**The claim.** A magnet with perpendicular easy axis starts at one pole of its energy landscape. A spin-polarised current $I$ equal to the critical current $I_{c0}$ is switched on. To leading order for large $\Delta$, the mean time to leave the pole is

$$\bar\tau=\frac{\pi^{3/2}}{4}\sqrt{\Delta},\qquad \tau=\frac{\alpha\gamma\mu_0H_k}{1+\alpha^2}\,t .$$

Here $\Delta=E_b/k_BT$ is the energy barrier over the thermal energy, $\alpha$ the Gilbert damping, $\gamma>0$ the gyromagnetic ratio and $H_k$ the anisotropy field. "To leave the pole" means to reach a fixed polar angle $\theta_1$ with $0<\theta_1<\pi$ for the first time. The comments below supply the steps between the equation of motion and this line.

## Comment 1. The premises

The magnetisation direction is a unit vector $\mathbf m$ with $m_z=\cos\theta$. The premises are:

- The magnet is a single macrospin with energy $E=E_b\sin^2\theta$. Its anisotropy field is $\mathbf H=H_km_z\hat{\mathbf z}$, and there is no applied field.
- The spin torque is purely damping-like. Its amplitude $H_s$, written as a field, is proportional to $I$ and independent of angle. The polarisation is $\mathbf p=-\hat{\mathbf z}$, so the torque drives $\mathbf m$ away from $+\hat{\mathbf z}$.
- The thermal field is isotropic Gaussian white noise, read in the Stratonovich sense. Its strength does not depend on $I$, and at $I=0$ it produces the Boltzmann distribution at temperature $T$.
- The current is constant from $t=0$ on, and $T$ is constant.

Without the thermal field, the equation of motion is

$$\dot{\mathbf m}=\mathbf A+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf A=-\gamma\mu_0\,\mathbf m\times\mathbf H-\gamma\mu_0H_s\,\mathbf m\times(\mathbf m\times\mathbf p).$$

## Comment 2. Where the factor $1+\alpha^2$ comes from

The derivative $\dot{\mathbf m}$ stands on both sides. Take the cross product of the equation with $\mathbf m$. Since $\mathbf m\cdot\dot{\mathbf m}=0$, one has $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$, and therefore

$$\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf A-\alpha\dot{\mathbf m}.$$

Inserting this gives $(1+\alpha^2)\dot{\mathbf m}=\mathbf A+\alpha\,\mathbf m\times\mathbf A$.

Now take the $z$ component. The precession term $\mathbf m\times\mathbf H$ has none, because $\mathbf H$ is parallel to $\hat{\mathbf z}$. The term $\alpha\,\mathbf m\times[\mathbf m\times(\mathbf m\times\mathbf p)]=-\alpha\,\mathbf m\times\mathbf p$ has none for the same reason. What remains is

$$\dot m_z=\frac{\gamma\mu_0}{1+\alpha^2}\,(1-m_z^2)\,(\alpha H_km_z-H_s).$$

Close to $m_z=1$ the last bracket is $\alpha H_k-H_s$. The pole loses its linear stability when this changes sign, which defines $I_{c0}$ through $H_s=\alpha H_k$. With $i=I/I_{c0}=H_s/(\alpha H_k)$ and the reduced time $\tau$,

$$\frac{dm_z}{d\tau}=(1-m_z^2)(m_z-i).$$

## Comment 3. The noise has one constant, and equilibrium fixes it

The thermal field enters the equation through cross products with $\mathbf m$, and its statistics are isotropic. The noise part of the generator therefore commutes with rotations of the sphere. Its second-order part must be a constant multiple of the spherical Laplacian, since the metric is, up to a factor, the one symmetric tensor on the tangent plane that rotations about $\mathbf m$ leave unchanged. A first-order remainder would be a rotation-invariant tangent vector field. It vanishes, because no nonzero tangent vector at $\mathbf m$ survives all rotations about $\mathbf m$.

Call the constant $D$. The solid angle is $dm_z\,d\varphi$, so the probability density $P$ of $z=m_z$ obeys

$$\frac{\partial P}{\partial\tau}=-\frac{\partial}{\partial z}\Big[(1-z^2)(z-i)P\Big]+D\frac{\partial}{\partial z}\Big[(1-z^2)\frac{\partial P}{\partial z}\Big].$$

At $i=0$ the density $P\propto e^{-\Delta(1-z^2)}\propto e^{\Delta z^2}$ must carry no flux. That requires $zP=D\,P'=2D\Delta\,zP$, hence

$$D=\frac1{2\Delta}.$$

The current changes the drift and leaves $D$ as it is, by premise.

## Comment 4. The linear drift is gone, and the pole still lets go

Set $x=1-\cos\theta$, so that the starting pole is $x=0$ and the equator is $x=1$. At $i=1$ the deterministic motion is

$$\frac{dx}{d\tau}=x^2(2-x).$$

Near the pole this is $2x^2$, with no linear term. Without noise, a start at $x_0\ll1$ takes a time of leading size $1/(2x_0)$. Inserting the thermal value $x_0=1/(2\Delta)$ would give a time $\Delta$, which has the wrong power. The error lies in freezing the noise after the start.

The generator acting on a function $f(x)$ is the adjoint of the operator in Comment 3:

$$\mathcal Lf=\frac1{2\Delta}\frac{d}{dx}\big[x(2-x)f'\big]+x^2(2-x)f'.$$

For $f=x$ it gives the mean rate of change

$$\mathcal Lx=\frac{1-x}{\Delta}+x^2(2-x).$$

Noise thus pushes $x$ away from the pole at the rate $1/\Delta$, even at $x=0$. For small $x$, the two terms balance at $2x^2=1/\Delta$, so $x\sim\Delta^{-1/2}$. To get there at the rate $1/\Delta$ takes a time of order $\sqrt\Delta$. This fixes the power, and the prefactor needs the full first-passage problem.

## Comment 5. The equation for the mean time, and its second boundary condition

Let $T(x)$ be the bounded solution of $\mathcal LT=-1$ with $T(x_1)=0$, where $x_1=1-\cos\theta_1$. By Itô's formula, $T(x(\tau))+\tau$ keeps a constant mean up to the first arrival at $x_1$. Since $T\ge0$ is bounded, the mean arrival time is finite and equals $T$ at the starting point.

One condition is written at $x_1$, yet the equation is of second order. Boundedness at the pole supplies the other. Put $G=x(2-x)T'$. Multiplying $\mathcal LT=-1$ by $2\Delta$ gives

$$G'+2\Delta x\,G=-2\Delta .$$

The homogeneous solution is $Ce^{-\Delta x^2}$. It would make $T'\approx C/(2x)$ near the pole and $T$ logarithmically unbounded, so $C=0$. With the integrating factor $e^{\Delta x^2}$,

$$G(x)=-2\Delta\,e^{-\Delta x^2}\int_0^xe^{\Delta y^2}dy .$$

Integrating $T'=G/[x(2-x)]$ from $0$ to $x_1$ yields

$$T(0)=2\Delta\int_0^{x_1}\frac{dx}{x(2-x)}\int_0^xdy\,e^{-\Delta(x^2-y^2)} .$$

No approximation has been made within the premises.

## Comment 6. A substitution that removes the special functions

In the inner integral put $y=x\cos\psi$, so that $dy=-x\sin\psi\,d\psi$ and $x^2-y^2=x^2\sin^2\psi$. The factor $x$ cancels the $1/x$ outside:

$$T(0)=2\Delta\int_0^{x_1}\frac{J(x)}{2-x}\,dx,\qquad J(x)=\int_0^{\pi/2}\sin\psi\;e^{-\Delta x^2\sin^2\psi}\,d\psi .$$

The apparent singularity at the pole has disappeared, since $J(0)=1$.

Next use $\dfrac{2}{2-x}=1+\dfrac{x}{2-x}$ and extend the first part to infinity:

$$T(0)=\Delta\int_0^\infty J\,dx\;-\;\Delta\int_{x_1}^\infty J\,dx\;+\;\Delta\int_0^{x_1}\frac{x\,J}{2-x}\,dx .$$

In the first term the integrand is positive, so the order of integration may be exchanged. The Gaussian integral over $x$ is

$$\int_0^\infty e^{-\Delta x^2\sin^2\psi}dx=\frac{\sqrt\pi}{2\sqrt\Delta\,\sin\psi}.$$

The sines cancel, and

$$\Delta\int_0^\infty J\,dx=\frac{\sqrt{\pi\Delta}}2\int_0^{\pi/2}d\psi=\frac{\pi^{3/2}}4\sqrt\Delta .$$

One factor $\sqrt\pi/2$ comes from a half Gaussian, and the factor $\pi/2$ is the range of $\psi$.

## Comment 7. Why the other two terms may be dropped

With $v=\cos\psi$ and $1-v^2\ge1-v$ on $0\le v\le1$,

$$J(x)\le\int_0^1e^{-\Delta x^2(1-v)}dv=\frac{1-e^{-\Delta x^2}}{\Delta x^2}\le\min\Big(1,\frac1{\Delta x^2}\Big).$$

The second term is therefore at most $1/x_1$ in magnitude. In the third, use $J\le1$ below $x=\Delta^{-1/2}$ and $J\le1/(\Delta x^2)$ above it. For $x_1\ge\Delta^{-1/2}$ this gives

$$0\le\Delta\int_0^{x_1}\frac{xJ}{2-x}dx\le\frac{1}{2-x_1}\Big[\frac12+\ln\big(x_1\sqrt\Delta\big)\Big].$$

Divided by $\sqrt\Delta$, both terms tend to zero at fixed $x_1$. Hence

$$\boxed{\;\bar\tau=T(0)=\frac{\pi^{3/2}}4\sqrt\Delta+O(\ln\Delta)\;}$$

The leading term does not contain $x_1$. The equator and any other fixed threshold between the poles give the same law. The opposite pole itself, $x_1=2$, is excluded: there $J(2)>0$, and the integral of $J/(2-x)$ diverges.

## Comment 8. A thermal start gives the same law

The derivation starts at the pole, while a cell at rest has a thermal spread. For a start at $x_0\le1$ with $x_0<x_1$, the time saved is

$$T(0)-T(x_0)=2\Delta\int_0^{x_0}\frac{J}{2-x}dx\le2\Delta x_0 ,$$

because $J\le1$ and $2-x\ge1$. Take the equator as threshold. The equilibrium density in the initial well is proportional to $e^{-\Delta x(2-x)}$ on $0\le x\le1$, and Laplace's method gives $2\Delta\langle x_0\rangle\to1$. The upper bound on the mean saving thus tends to 1 in units of $\tau$. It does not grow with $\Delta$, so the $\sqrt\Delta$ term is unchanged.

## Comment 9. Averaging first gives a wrong prefactor

A tempting shortcut keeps the small-$x$ form of Comment 4 and replaces $\langle x^2\rangle$ by $\langle x\rangle^2$. With $X=\langle x\rangle$,

$$\frac{dX}{d\tau}=\frac1\Delta+2X^2,\qquad \int_0^\infty\frac{dX}{1/\Delta+2X^2}=\frac{\pi}{2\sqrt2}\sqrt\Delta .$$

The power is right. The prefactor is too small by the factor $\sqrt{2/\pi}$, because the closure discards the fluctuations of $x$ that the first-passage equation retains.

## Comment 10. What "exactly at" the critical current means

Let $i=1+\varepsilon$ with $\varepsilon\ge0$. The drift of $x$ becomes $x(2-x)(x+\varepsilon)$, and the equation for $G$ becomes $G'+2\Delta(x+\varepsilon)G=-2\Delta$. The integrating factor is now $e^{\Delta x^2+2\Delta\varepsilon x}$, so the double integral gains the factor $e^{-2\Delta\varepsilon(x-y)}$.

Set $x=u/\sqrt\Delta$ and $\kappa=\sqrt\Delta\,\varepsilon$. The new factor does not exceed 1, so the bounds of Comment 7 still hold. At fixed $\kappa$ the leading time is $\sqrt\Delta\,\Phi(\kappa)$ with

$$\Phi(\kappa)=\int_0^\infty du\int_0^{\pi/2}d\psi\,\sin\psi\;e^{-u^2\sin^2\psi-2\kappa u(1-\cos\psi)} .$$

The current therefore enters through the product $\sqrt\Delta\,(i-1)$, and the square-root law with its prefactor $\pi^{3/2}/4$ is recovered when this product tends to zero. The slope at $\kappa=0^+$ follows by differentiating under the integral. This is allowed because $(1-e^{-2\kappa u(1-\cos\psi)})/\kappa\le2u(1-\cos\psi)$, and the bound gives a convergent integral:

$$-\Phi'(0^+)=\int_0^{\pi/2}\frac{1-\cos\psi}{\sin\psi}d\psi=\int_0^{\pi/2}\tan\frac\psi2\,d\psi=\ln2 .$$

To first order in the overdrive, the leading time falls by the fraction

$$\frac{4\ln2}{\pi^{3/2}}\sqrt\Delta\,(i-1).$$

The leading time falls less and less steeply as the overdrive grows, so the first-order formula increasingly overstates the gain in speed. The figure shows this time divided by $\sqrt\Delta$, which is $\Phi(\kappa)$, together with its tangent at $\kappa=0$. Both curves start at the prefactor $\pi^{3/2}/4$ of the square-root law, and in these scaled variables they hold for every large $\Delta$.

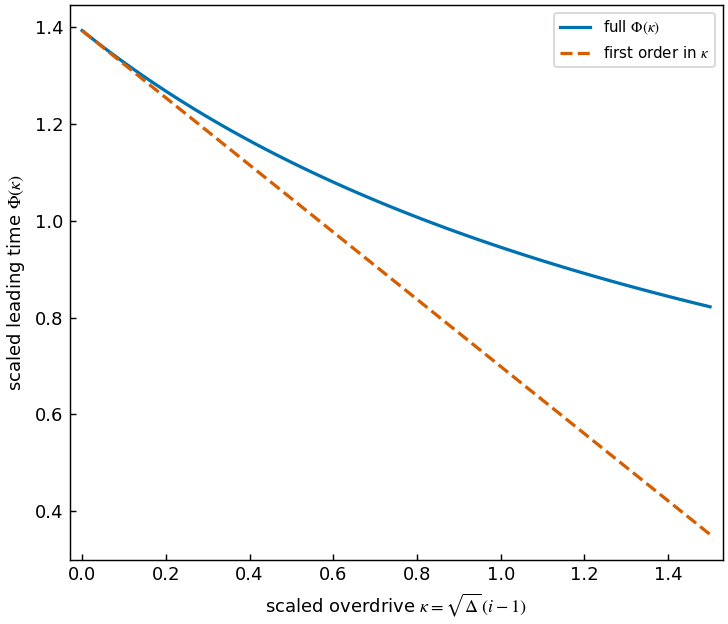

## Comment 11. Numerical illustration: a cold memory cell

Consider a model cell at 77 K with $\Delta=$ 240. Its barrier is $E_b=\Delta k_BT=$ 1.59 eV. The law gives a reduced time $\bar\tau=\tfrac14\pi^{3/2}\sqrt\Delta=$ 21.57.

Numerical evaluation of the integral in Comment 6, with the equator as threshold ($x_1=1$), gives 22.17. The difference, 0.60, lies between the bounds $-1$ and $\tfrac12+\tfrac12\ln\Delta$ of Comment 7.

For a time in seconds, take an assumed damping $\alpha=$ 0.01, an assumed anisotropy field $\mu_0H_k=$ 0.5 T and an assumed $g$ factor of 2 in $\gamma=g\mu_B/\hbar$. The unit of time $(1+\alpha^2)/(\alpha\gamma\mu_0H_k)$ is then 1.14 ns.

The model's mean incubation time at $I=I_{c0}$ is 24.5 ns from the leading law and 25.2 ns from the full integral. By the first-order formula of Comment 10, a current 1 % above $I_{c0}$ shortens the leading time by 7.7 %.